\section{Thermal runaway of a unipolar diode with power-law on-resistance}

\subsection*{Model}

A vertical $\beta$-Ga$_2$O$_3$ Schottky diode is modelled above its knee voltage by $V=V_K+R_{\mathrm{on}}I$ with
\begin{equation}
R_{\mathrm{on}}(T)=R_0\left(\frac{T}{T_0}\right)^{n},\qquad n>1 .
\label{eq:ron}
\end{equation}
The direct current $I>0$ is imposed, $T$ is the uniform junction temperature, and $T_0=$ 300~K is the ambient temperature. The knee voltage $V_K$ and the thermal resistance $R_{\mathrm{th}}$ to ambient are constant, and Eq.~\eqref{eq:ron} is taken to hold at every temperature considered. The assumed parameters are $n=$ 1.5, $R_0=$ 0.1~$\Omega$, $R_{\mathrm{th}}=$ 10~K/W and $V_K=$ 1~V, so the numbers below belong to the model. The question is whether it has a steady state at $I=$ 12~A.

\subsection*{Wrong attempt: resistance fixed at its hot value}

For a design temperature $T_h=$ 450~K, the resistance is set to $R_h=R_{\mathrm{on}}(T_h)=$ 0.184~$\Omega$. The heat balance is then written as
\begin{equation}
T=T_0+R_{\mathrm{th}}\left(V_KI+R_hI^2\right)\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
This is finite for every $I$. The wrong conclusion is that no runaway limit exists and that the diode settles at 685~K when carrying 12~A.

\subsection*{Symptom}

At the predicted 685~K, Eq.~\eqref{eq:ron} gives a dissipation of 61.6~W, whereas the thermal path removes 38.5~W. The junction is still heating, so the predicted state is not steady.

\subsection*{Faulty line}

The fault is Eq.~\eqref{eq:wrong}: it replaces the function $R_{\mathrm{on}}(T)$ by the number $R_h$. The heat no longer depends on $T$, and a solution exists at any current, whatever $T_h$ is chosen.

\subsection*{Mended derivation}

Define
\begin{equation}
x=\frac{T}{T_0},\qquad s=1+\frac{R_{\mathrm{th}}V_KI}{T_0},\qquad a=\frac{R_0R_{\mathrm{th}}I^2}{T_0} .
\end{equation}
With $R_{\mathrm{on}}(T)$ retained, the steady state obeys $x=s+ax^n$, hence $x>s$ and
\begin{equation}
a=g(x)=\frac{x-s}{x^n},\qquad g'(x)=\frac{ns-(n-1)x}{x^{n+1}} .
\end{equation}
Thus $g$ rises from zero at $x=s$ to its maximum at $x_*=ns/(n-1)$ and then falls towards zero. A steady state exists if and only if $a\le g(x_*)$, that is,
\begin{equation}
\frac{R_0R_{\mathrm{th}}I^2}{T_0}\left(1+\frac{R_{\mathrm{th}}V_KI}{T_0}\right)^{n-1}\le\frac{(n-1)^{n-1}}{n^n} .
\label{eq:limit}
\end{equation}
The left side increases with $I$ from zero without bound, so equality defines one limiting current $I_{\max}$. Above it, $s+ax^n>x$ at every temperature: generation exceeds removal, and the junction heats without reaching a steady state.

For purely resistive heating, $V_K=0$ and $s=1$, which gives
\begin{equation}
I^2\le\frac{T_0}{R_0R_{\mathrm{th}}}\,\frac{(n-1)^{n-1}}{n^n},\qquad T_{\lim}=\frac{n}{n-1}\,T_0 .
\label{eq:resistive}
\end{equation}
With knee heating, $T_{\lim}=nsT_0/(n-1)$, where $s$ is evaluated at $I_{\max}$.

\subsection*{Size of the error}

Equation~\eqref{eq:limit} gives $I_{\max}=$ 10~A and $T_{\lim}=$ 1200~K. Without knee heating, Eq.~\eqref{eq:resistive} would give 10.7~A and 900~K.

The wrong attempt replaces this finite $I_{\max}$ by infinity. The 12~A it accepts lies 20\% above the limit, where no steady state exists. At $I_{\max}$ itself, Eq.~\eqref{eq:wrong} predicts 584~K, which is 616~K too low.

Heat generation at 12 A and at $I_{\max}$ is compared with heat removal $(T-T_0)/R_{\mathrm{th}}$ as a function of junction temperature, for $T_0=$ 300~K, $n=$ 1.5, $R_0=$ 0.1~$\Omega$, $R_{\mathrm{th}}=$ 10~K/W and $V_K=$ 1~V. With $R_{\mathrm{on}}(T)$ retained, the generation curve touches the removal line at $T_{\lim}$ for $I_{\max}$ and stays above it for 12~A. The constant heat obtained with $R_h$ at 12~A crosses the line at 685~K, which is the false steady state.

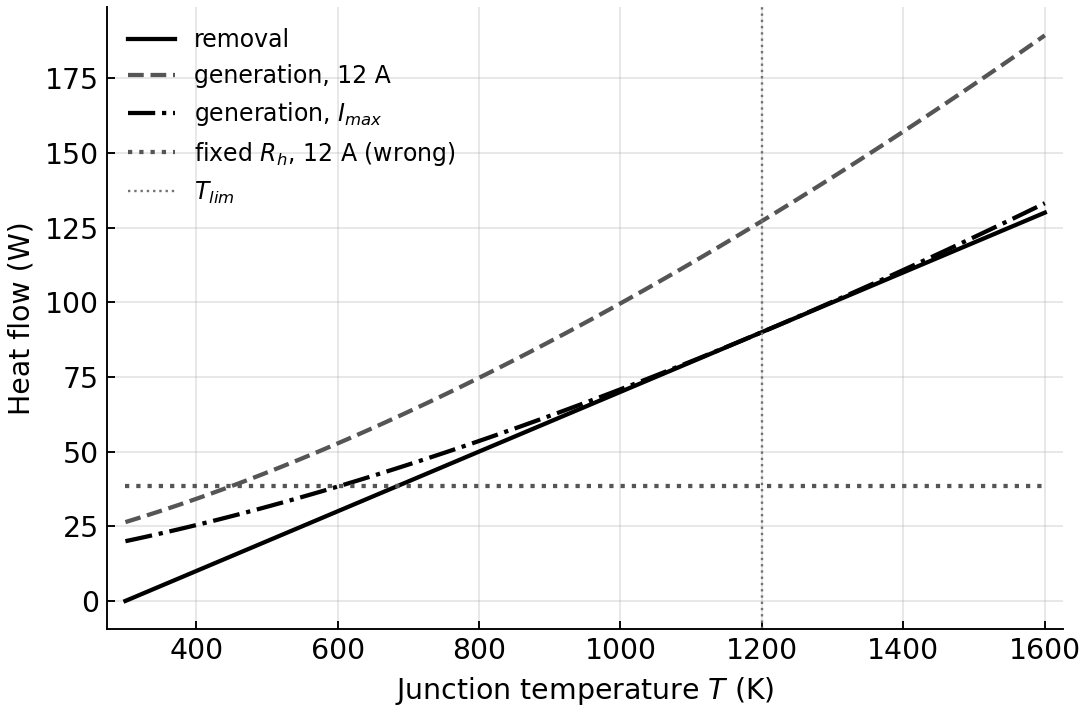

